# Stress relaxation in an oxide with Eyring viscosity

A sheared oxide element whose total strain is held fixed relaxes by turning elastic strain into viscous strain. If its viscosity depends on stress through the Eyring law, the stress equation is nonlinear, yet it has a closed solution:

$$
\tanh\frac{y(t)}{2}=\tanh\frac{y_0}{2}\;e^{-Gt/\eta_0},\qquad y=\frac{sV}{2kT}.
$$

Here $s$ is the shear stress, $G$ the shear modulus, $V$ the activation volume, $k$ the Boltzmann constant, $T$ the absolute temperature and $\eta_0$ the viscosity in the limit of zero stress. The subscript on $y_0$ denotes the value at $t=0$.

## 1. Premises and conventions

The derivation rests on five premises.

1. **One element in simple shear.** The stress $s$ is uniform in the element, and strains are small. The strain $\gamma$ is the engineering shear strain, which is twice the tensor component $\varepsilon_{xy}$.
2. **Maxwell behavior.** An elastic part and a viscous part act in series. Both carry the same stress $s$, and their strains add: $\gamma=\gamma_e+\gamma_v$.
3. **Linear elasticity.** The elastic part obeys $s=G\gamma_e$.
4. **Eyring flow.** The viscous part flows by thermally activated jumps, whose rates are specified in Section 2.
5. **Fixed strain and temperature.** For $t\ge 0$ the total strain $\gamma$ is constant, and $T$, $G$, $V$ and $\eta_0$ are constant too.

For a field-oxide edge in a nitrogen anneal, premise 5 means that the model lets no new oxide grow and holds the total shear of the element at the value it had when the anneal began. Inertia is left out of the model.

The viscosity is defined by

$$
\eta=\frac{s}{\dot\gamma_v},
$$

where a dot denotes a time derivative. With engineering strain this definition contains no factor of 2.

## 2. The viscosity from jump rates

Let forward jumps shear the element in the positive direction and backward jumps shear it in the negative direction. At zero stress each kind contributes a shear rate of magnitude $r$, and the two contributions cancel.

A stress $s$ lowers the forward barrier by $sV/2$ and raises the backward barrier by the same amount. This statement fixes the convention for $V$: the two barriers then differ by $sV$. The Boltzmann factors multiply the forward rate by $e^{y}$ and the backward rate by $e^{-y}$, with $y=sV/(2kT)$. The net viscous rate is therefore

$$
\dot\gamma_v=r\left(e^{y}-e^{-y}\right)=2r\sinh y .
$$

Substitute $s=(2kT/V)\,y$ into the definition of viscosity:

$$
\eta=\frac{(2kT/V)\,y}{2r\sinh y}
=\frac{kT}{Vr}\,\frac{y}{\sinh y}.
$$

Since $y/\sinh y\to 1$ as $y\to0$, the prefactor is the zero-stress viscosity:

$$
\eta_0=\frac{kT}{Vr},\qquad
\eta=\eta_0\frac{y}{\sinh y}.
$$

At $y=0$ the ratio is assigned its limit, 1. The series

$$
\frac{\sinh y}{y}=1+\frac{y^2}{3!}+\frac{y^4}{5!}+\cdots
$$

has positive coefficients and even powers. Hence $\eta$ is the same for both signs of stress and falls as $|s|$ grows.

## 3. The equation for the stress

Differentiate the strain sum of premise 2 with respect to time. The elastic strain is $s/G$, with constant $G$, and the viscous rate is $s/\eta$. Because the total strain is constant,

$$
0=\dot\gamma=\frac{\dot s}{G}+\frac{s}{\eta}.
$$

Insert the Eyring viscosity:

$$
\dot s=-\frac{G}{\eta_0}\,\frac{s\sinh y}{y}.
$$

The ratio $s/y$ equals $2kT/V$, so

$$
\dot s=-\frac{G}{\eta_0}\,\frac{2kT}{V}\sinh y .
$$

Now multiply by $V/(2kT)$, which is constant by premise 5, and define the relaxation time

$$
\tau=\frac{\eta_0}{G}.
$$

The result is a dimensionless stress equation with one time scale:

$$
\dot y=-\frac{\sinh y}{\tau}.
$$

## 4. A substitution that makes the equation linear

Define

$$
q=\tanh\frac{y}{2}.
$$

The chain rule gives

$$
\dot q=\frac{1}{2\cosh^2(y/2)}\,\dot y
=-\frac{\sinh y}{2\tau\cosh^2(y/2)} .
$$

With $\sinh y=2\sinh(y/2)\cosh(y/2)$, this becomes

$$
\dot q=-\frac{1}{\tau}\,\frac{\sinh(y/2)}{\cosh(y/2)}
=-\frac{q}{\tau}.
$$

So $q$ obeys a linear equation, although $y$ does not. To solve it, note that

$$
\frac{d}{dt}\left(q\,e^{t/\tau}\right)
=\left(\dot q+\frac{q}{\tau}\right)e^{t/\tau}=0 .
$$

The product $q\,e^{t/\tau}$ keeps its initial value $q_0=\tanh(y_0/2)$, and therefore

$$
\boxed{\;\tanh\frac{y(t)}{2}=\tanh\frac{y_0}{2}\,e^{-t/\tau},\qquad \tau=\frac{\eta_0}{G}\;}
$$

No step in this section divides by $y$ or by $\sinh y$, and at $y=0$ the viscosity ratio has its assigned limit, 1. The law thus holds for positive, negative and zero initial stress.

## 5. The stress as an explicit function of time

The function $\tanh(y/2)$ rises strictly from $-1$ to $1$ as $y$ runs over the real numbers. For finite $y_0$ and $t\ge0$, the right side of the law lies between these limits, so it determines one value of $y$. Inversion gives $y=2\,\mathrm{artanh}\,q$, and with $s=(2kT/V)y$,

$$
s(t)=\frac{4kT}{V}\,\mathrm{artanh}\!\left[\tanh\!\left(\frac{s_0V}{4kT}\right)e^{-t/\tau}\right].
$$

The identity $2\,\mathrm{artanh}\,q=\ln[(1+q)/(1-q)]$ gives an equivalent form for a calculator without inverse hyperbolic functions:

$$
s(t)=\frac{2kT}{V}\ln\frac{1+q(t)}{1-q(t)},\qquad
q(t)=\tanh\!\left(\frac{s_0V}{4kT}\right)e^{-t/\tau}.
$$

The time to reach a chosen stress follows from the logarithm of the boxed law. For $0<y_1\le y_0$,

$$
t(y_0\to y_1)=\tau\ln\frac{\tanh(y_0/2)}{\tanh(y_1/2)} .
$$

For the half-time, set $y_1=y_0/2$ and use $\tanh 2a=2\tanh a/(1+\tanh^2 a)$ with $a=y_0/4$:

$$
t_{1/2}=\tau\ln\frac{2}{1+\tanh^2(y_0/4)} .
$$

As $y_0$ rises from zero, this half-time falls from $\tau\ln2$ toward zero. A larger initial stress is halved sooner.

## 6. What the law implies

In this section the positive shear direction is chosen so that $s_0>0$. The law then gives $q>0$, and hence $s>0$, at every finite time.

**Small initial stress.** As $y_0\to0$ at fixed $t$, $\tanh(y_0/2)$ tends to $y_0/2$ to first order, and $\mathrm{artanh}\,q$ tends to $q$ to first order. Hence

$$
\frac{s(t)}{s_0}\to e^{-t/\tau},
$$

which is the relaxation of a Maxwell element with constant viscosity $\eta_0$.

**Late times.** As $t\to\infty$ at fixed $y_0$, $q$ tends to zero, and the leading term is

$$
s(t)\sim\frac{4kT}{V}\tanh\!\left(\frac{s_0V}{4kT}\right)e^{-t/\tau}.
$$

The decay time is again $\tau$. The initial stress enters through the amplitude.

**Comparison with constant viscosity.** For $y>0$ the series in Section 2 gives $\sinh y>y$. Therefore

$$
\frac{d\ln y}{dt}=-\frac{1}{\tau}\frac{\sinh y}{y}<-\frac1\tau .
$$

Integration from 0 to $t>0$ yields $s(t)<s_0e^{-t/\tau}$. The Eyring element has a lower stress than an element with constant viscosity $\eta_0$ and the same initial stress.

**A bound without the initial stress.** For finite $y_0$, $\tanh(y_0/2)<1$, so $q(t)<e^{-t/\tau}$. Since the logarithmic form of $s$ rises with $q$,

$$
s(t)<s_{\max}(t)=\frac{2kT}{V}\ln\frac{1+e^{-t/\tau}}{1-e^{-t/\tau}}
=\frac{2kT}{V}\ln\coth\frac{t}{2\tau},\qquad t>0 .
$$

The last equality follows on multiplying numerator and denominator by $e^{t/(2\tau)}$. This bound gives the stress that an anneal of length $t$ cannot leave behind in the model, whatever finite stress was present at the start.

## 7. Energy balance

The elastic energy per volume is $U=s^2/(2G)$. Its rate of change, with $\dot s=-Gs/\eta$, is

$$
\dot U=\frac{s\dot s}{G}=-\frac{s^2}{\eta}=-s\dot\gamma_v .
$$

The viscous part dissipates the power $s\dot\gamma_v$ per volume. The fixed total strain admits no external work, so the loss of elastic energy equals the dissipated energy:

$$
w=\int_0^t s\dot\gamma_v\,dt'=\frac{s_0^2-s(t)^2}{2G}.
$$

The accumulated viscous strain follows from the strain balance:

$$
\gamma_v(t)-\gamma_v(0)=\frac{s_0-s(t)}{G}.
$$

## 8. Numerical illustration: a field-oxide edge in nitrogen

Consider a model oxide element at a field-oxide edge, annealed in nitrogen at 1000 °C for 1800 s. With the Celsius zero at 273.15 K, the absolute temperature is 1273.15 K. The model uses these assumed parameters:

- shear modulus $G$ = 30 GPa
- zero-stress viscosity $\eta_0$ = 10¹⁴ Pa s
- activation volume $V$ = 0.2 nm³
- initial shear stress $s_0$ = 500 MPa

**Step 1: scales.** The stress scale $2kT/V$ is 176 MPa, and the relaxation time $\eta_0/G$ is 3333 s. The initial dimensionless stress is $y_0$ = 2.84.

**Step 2: initial viscosity.** The factor $y_0/\sinh y_0$ is 0.332, so the viscosity at the start is 3.32 × 10¹³ Pa s.

**Step 3: relaxation law.** The initial value of $q$ is 0.890, and the decay factor $e^{-t/\tau}$ is 0.583. Their product is $q$ = 0.519. Inversion gives $y$ = 1.15 and a final stress of 202 MPa.

The same calculation at half and at twice the anneal time gives the other rows of the table. The third column uses the constant viscosity $\eta_0$, and the last column is the bound from Section 6.

| Time (s) | Eyring stress (MPa) | Constant-viscosity stress (MPa) | Bound $s_{\max}$ (MPa) |
|---:|---:|---:|---:|
| 900 | 291 | 382 | 353 |
| 1800 | 202 | 291 | 234 |
| 3600 | 110 | 170 | 124 |

**Step 4: half-time, strain and energy.** The model stress falls to half its initial value after 1250 s, compared with 2310 s for constant viscosity. During the anneal of 1800 s, the viscous strain grows by 0.00993, and the element dissipates 3.49 × 10⁶ J/m³.

The plot below shows the stress against time on a logarithmic stress axis, for $s_0$ = 500 MPa at 1000 °C and with $G$, $\eta_0$ and $V$ as listed above. The Eyring stress stays below both the constant-viscosity stress and the bound $s_{\max}$. At late times the three curves become parallel straight lines, because all of them then decay with the same time $\tau$.

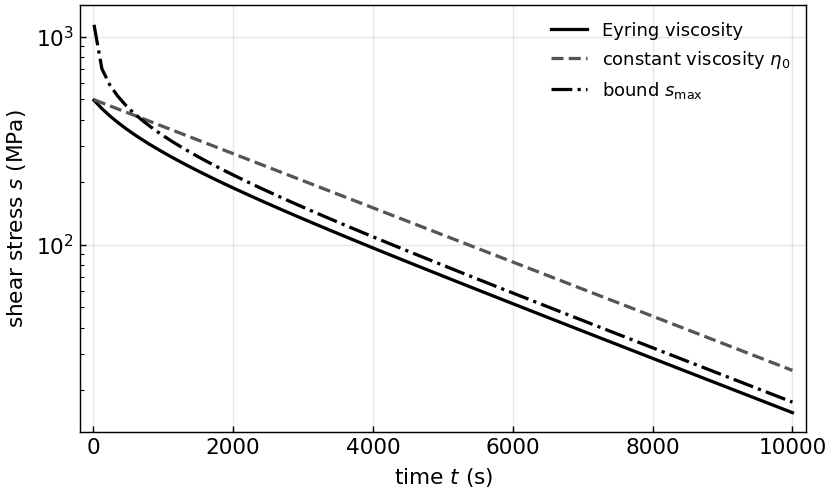

